## Office hours: how a nitride layer fills

**Lecturer:** We want the trapped charge left in a nitride layer after electrons have been driven through it from one side. Let $x$ be the depth from the injecting face, and let the layer occupy $0\le x\le L$. All fluxes and densities count electrons, so the sign of the charge doesn't enter. These are the premises.

1. Injection is uniform over the area, so everything depends on $x$ and time $t$.
2. Mobile electrons move along $+x$. None turn back, and those reaching $x=L$ leave for good.
3. The traps have uniform density $N$. Each holds at most one electron, and all are empty at the start.
4. An empty trap captures at the rate $sJ$, where $J(x,t)\ge 0$ is the electron flux and $s$ is a constant capture cross-section.
5. A captured electron stays captured.
6. Densities are smooth averages, and there are no mobile electrons in the layer at the start or at the final time $T$.

The injected fluence $F$ is the number of electrons per unit area that enter at $x=0$ between $t=0$ and $t=T$. We seek the filled fraction $f(x)$ and the captured areal density $Q$, both at time $T$.

**Student:** I'd like to challenge premise 4. Why should capture depend on the flux? I would have used the density of mobile electrons.

**Lecturer:** Use it, then. Let $c$ be the mobile density and $v$ the speed along $x$. In a time $dt$, a trap of area $s$ sweeps up the electrons in a volume $s\,v\,dt$, which is $c\,s\,v\,dt$ electrons on average. The rate is therefore $scv$. Since all the motion is along $+x$, the flux is $J=cv$, and the rate is $sJ$.

**Student:** And if the electrons also moved sideways?

**Lecturer:** Then the swept volume would involve the total speed, while $J$ would still involve the $x$ component. The two would no longer be equal, so premise 2 is doing real work here.

### Capture at one depth

**Lecturer:** Let $n(x,t)$ be the density of filled traps. The density of empty ones is $N-n$, and each fills at the rate $sJ$. With no emission,

$$\frac{\partial n}{\partial t}=sJ\,(N-n).$$

Define the running fluence through the plane at depth $x$:

$$\varphi(x,t)=\int_0^t J(x,t')\,dt',\qquad \frac{\partial\varphi}{\partial t}=J.$$

Now differentiate the product $(N-n)e^{s\varphi}$ at fixed $x$:

$$\frac{\partial}{\partial t}\left[(N-n)e^{s\varphi}\right]
=e^{s\varphi}\left[-sJ(N-n)+sJ(N-n)\right]=0.$$

The product keeps its initial value, which is $N$ because $n=0$ and $\varphi=0$ at the start. Write $\Phi(x)=\varphi(x,T)$ for the total fluence through depth $x$. At the final time,

$$n(x,T)=N\left[1-e^{-s\Phi(x)}\right],\qquad f(x)=1-e^{-s\Phi(x)}.$$

**Student:** You made a product appear from nowhere. I would have divided by $N-n$ and integrated a logarithm.

**Lecturer:** That leads to the same formula, but you would first have to show that $N-n$ never vanishes. The product avoids the division, and its result shows that $N-n=Ne^{-s\varphi}$ is positive for any finite fluence.

**Student:** The pulse shape has disappeared. Surely a short, strong pulse is different from a long, weak one?

**Lecturer:** Not under these premises. At a given depth, the final filling depends on the time integral of $J$. What we still lack is $\Phi(x)$, because the traps nearer the injecting face remove electrons before they reach depth $x$.

### Counting electrons between two planes

**Student:** Then write the continuity equation, $\partial J/\partial x=-\partial n/\partial t$.

**Lecturer:** That leaves out the mobile electrons stored in the layer. With them included, the balance reads

$$\frac{\partial J}{\partial x}=-\frac{\partial}{\partial t}(n+c).$$

**Student:** Now we have another unknown, and it gets worse. Trapped charge changes the electric field, the field changes the speed, and the speed changes $c$. Don't we need Poisson's equation?

**Lecturer:** We can avoid it by counting over the entire process. Take two planes at depths $x_1<x_2$. In total, $\Phi(x_1)$ electrons per unit area enter the slab between them, and $\Phi(x_2)$ leave it. The difference must be inside at time $T$. By premise 6 nothing mobile is left there, so it is all trapped:

$$\Phi(x_1)-\Phi(x_2)=\int_{x_1}^{x_2}n(x,T)\,dx.$$

The speed doesn't appear. It may vary with depth and time, as long as the flow remains one-way and $s$ remains constant.

**Student:** So the changing field is allowed, but a cross-section that depends on the field is not?

**Lecturer:** Correct. The step that integrated the capture law took $s$ outside the time integral.

**Student:** May we turn the balance into a derivative? You haven't shown that $n$ is continuous in $x$.

**Lecturer:** Here is the missing step. Since $0\le n\le N$, the balance gives $0\le\Phi(x_1)-\Phi(x_2)\le N(x_2-x_1)$. Hence $\Phi$ is continuous. The capture result expresses $n(x,T)$ as a continuous function of $\Phi$, so $n$ is continuous too. The integral can then be differentiated with respect to its upper limit:

$$\frac{d\Phi}{dx}=-n(x,T)=-N\left[1-e^{-s\Phi}\right],\qquad \Phi(0)=F.$$

### Solving for the fluence

**Student:** That is nonlinear. I expected a plain exponential decay.

**Lecturer:** There is one, but in a different variable. Set

$$u(x)=e^{s\Phi(x)}-1.$$

The chain rule gives

$$\frac{du}{dx}=s\,e^{s\Phi}\frac{d\Phi}{dx}
=-sN\,e^{s\Phi}\left[1-e^{-s\Phi}\right]
=-sN\left[e^{s\Phi}-1\right]=-sN\,u.$$

It follows that $u\,e^{sNx}$ has zero derivative and equals its value at $x=0$, which is $e^{sF}-1$. Therefore

$$e^{s\Phi(x)}-1=e^{-sNx}\left(e^{sF}-1\right),$$

$$\Phi(x)=\frac1s\ln\left\{1+e^{-sNx}\left(e^{sF}-1\right)\right\}.$$

**Student:** And the filled fraction?

**Lecturer:** Use $f=1-e^{-s\Phi}=u/(1+u)$:

$$f(x)=\frac{e^{-sNx}(e^{sF}-1)}{1+e^{-sNx}(e^{sF}-1)}.$$

Multiplying numerator and denominator by $e^{sNx}$ gives the closed profile:

$$\boxed{f(x)=\frac{e^{sF}-1}{e^{sF}+e^{sNx}-1}}$$

At the injecting face this becomes $f(0)=1-e^{-sF}$, in agreement with the capture result for $\Phi(0)=F$.

**Student:** The thickness $L$ is missing from the profile. Shouldn't a thick layer fill differently from a thin one?

**Lecturer:** At the same depth and the same $F$, no. The equation for $\Phi$ starts at $x=0$ and runs forward. By premise 2 nothing comes back from the far face, so the traps at depth $x$ are unaffected by what lies beyond them.

### The captured density

**Lecturer:** For the total, put the two planes at $0$ and $L$. The captured density is what entered minus what left:

$$\boxed{Q=F-\Phi(L)=F-\frac1s\ln\left\{1+e^{-sNL}\left(e^{sF}-1\right)\right\}}$$

**Student:** I don't trust a total that never touches the profile. Integrate $Nf$ directly.

**Lecturer:** Let $A=e^{sF}-1$ and $y=sNx$. Then

$$\int_0^L Nf\,dx=\frac1s\int_0^{sNL}\frac{A\,e^{-y}}{1+A\,e^{-y}}\,dy
=\frac1s\Big[-\ln\left(1+A\,e^{-y}\right)\Big]_0^{sNL}.$$

The lower limit contributes $\ln(1+A)/s=F$, and the upper limit contributes $-\Phi(L)$. The sum is $Q$ again.

**Student:** Can $Q$ exceed the number of traps? I can't tell from that logarithm.

**Lecturer:** Rearrange it. From $Q=F-\Phi(L)$,

$$e^{-sQ}=e^{-sF}\left\{1+e^{-sNL}(e^{sF}-1)\right\}
=e^{-sF}+e^{-sNL}-e^{-sF-sNL},$$

which factors as

$$e^{-sQ}=1-\left(1-e^{-sF}\right)\left(1-e^{-sNL}\right).$$

For positive $F$ and $L$, both brackets lie between 0 and 1. Their product is smaller than either of them, so $e^{-sQ}$ is larger than both $e^{-sF}$ and $e^{-sNL}$. Hence $Q<F$ and $Q<NL$. You can't trap more electrons than you inject, or more than there are traps.

**Student:** The expression doesn't change if I swap $F$ and $NL$.

**Lecturer:** It doesn't. The areal number of electrons sent in and the areal number of traps offered play equal parts in the total. Letting $F$ grow without bound gives $Q\to NL$. Letting $L$ grow without bound gives $Q\to F$.

### The simple exponential returns

**Student:** I still want to defend my first guess. Each electron survives the layer with probability $e^{-sNL}$, so the captured density should be $F(1-e^{-sNL})$.

**Lecturer:** That probability assumes that every trap is empty. Let us see what the next electron meets. Differentiate the captured density:

$$\frac{dQ}{dF}=1-\frac{e^{sF}}{e^{sNL}+e^{sF}-1}
=\frac{e^{sNL}-1}{e^{sNL}+e^{sF}-1}.$$

At $F=0$ the slope is $1-e^{-sNL}$, which is your guess. As $F$ increases, the denominator grows and the slope falls. Integrating a falling slope from zero gives

$$Q<F\left(1-e^{-sNL}\right)\qquad (F>0,\ L>0).$$

Your expression is the limiting law for small fluence, and an upper bound at any positive fluence.

**Student:** Suppose I split the injection into two pulses. Must I start again with a partly filled layer?

**Lecturer:** No. Let the first time integral begin before the first pulse and end after the second. The traps are empty at the beginning, and no mobile electrons are left at the end. The derivation applies to the combined process, with $F=F_1+F_2$. Because there is no emission, the waiting time between the pulses doesn't matter.

### Does a front move through the layer?

**Student:** I picture a sharp boundary, with full traps behind it and empty ones ahead. Is that what the profile says?

**Lecturer:** Find the depth at which half the traps are filled. Setting $f=1/2$ requires $e^{sNx}=e^{sF}-1$, so

$$x_h=\frac{1}{sN}\ln\left(e^{sF}-1\right),\qquad
f(x)=\frac{1}{1+e^{sN(x-x_h)}}.$$

This depth is positive when $sF>\ln 2$. It lies inside the layer if it is also less than $L$.

The fraction is $3/4$ where $e^{sN(x-x_h)}=1/3$, and $1/4$ where that exponential is 3. The distance between these points is

$$w=\frac{2\ln 3}{sN}.$$

It doesn't depend on $F$. More injection shifts the curve without sharpening it. Whether you may call it a sharp boundary depends on how $w$ compares with $L$.

**Student:** Here is my last objection. Differentiating your half-filled depth gives

$$\frac{dx_h}{dF}=\frac{1}{N\left(1-e^{-sF}\right)},$$

which is greater than $1/N$. But one extra electron per unit area can fill a full slab of thickness $1/N$ per unit area at most. Your front moves too fast.

**Lecturer:** Your derivative is right, but the slab you add isn't full. Consider a layer without a far face, so that every injected electron is eventually trapped. Shifting the curve by $dx_h$ brings new area under it at the injecting face, where the filled fraction is $f(0)=1-e^{-sF}$. The added trapped density is

$$N f(0)\,dx_h=N\left(1-e^{-sF}\right)\frac{dF}{N\left(1-e^{-sF}\right)}=dF.$$

Each additional electron is accounted for. As $sF$ grows, $f(0)$ approaches 1 and the speed per unit fluence approaches your $1/N$.

### One layer in numbers

**Student:** Put numbers in, please.

**Lecturer:** Take a model Si$_3$N$_4$ layer of thickness 6 nm. Its assumed capture cross-section is $s=$ 10⁻¹³ cm$^2$, and its assumed trap density is $N=$ 3 × 10¹⁹ cm$^{-3}$. Inject a fluence $F=$ 10¹³ cm$^{-2}$. The results belong to this model layer.

The two dimensionless groups are $sF=$ 1 and $sNL=$ 1.80. Inserting them in the boxed formulas and in the expressions for $x_h$ and $w$ gives:

| Quantity | Value |
|---|---|
| Trap capacity $NL$ | 1.80 × 10¹³ cm$^{-2}$ |
| Fluence leaving the layer $\Phi(L)$ | 2.50 × 10¹² cm$^{-2}$ |
| Captured density $Q$ | 7.50 × 10¹² cm$^{-2}$ |
| Captured share of the injected electrons $Q/F$ | 0.750 |
| Filled fraction at the injecting face $f(0)$ | 0.632 |
| Filled fraction at the far face $f(L)$ | 0.221 |
| Half-filled depth $x_h$ | 1.80 nm |
| Transition width $w$ | 7.32 nm |

**Student:** My empty-trap estimate would have been 8.35 × 10¹² cm$^{-2}$, which is above your $Q$, as the bound requires. And my sharp boundary?

**Lecturer:** The half-filled depth lies inside the layer, but the transition width exceeds the thickness. This layer therefore fills with a gradual slope from face to face, and at this fluence it captures 7.50 × 10¹² electrons per cm$^2$.

The fluence $F$ is varied in the plot of captured density, with $s=$ 10⁻¹³ cm$^2$, $N=$ 3 × 10¹⁹ cm$^{-3}$ and $L=$ 6 nm held fixed. At small fluence $Q$ follows your empty-trap estimate, then it bends below that line and levels off towards the trap capacity $NL$. The straight line goes on rising and crosses the capacity, which $Q$ never does.

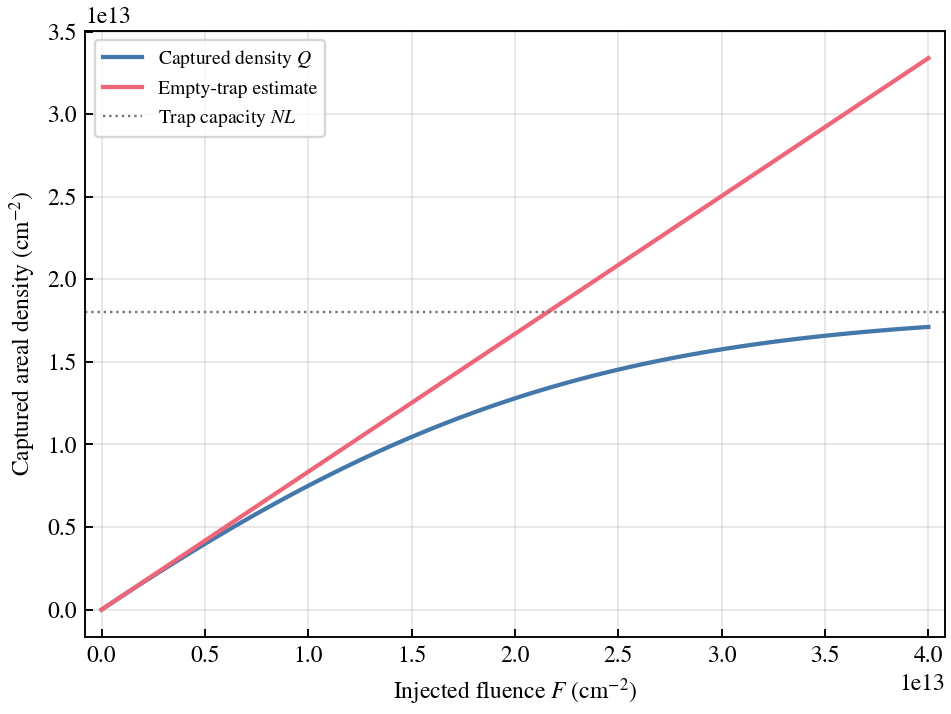

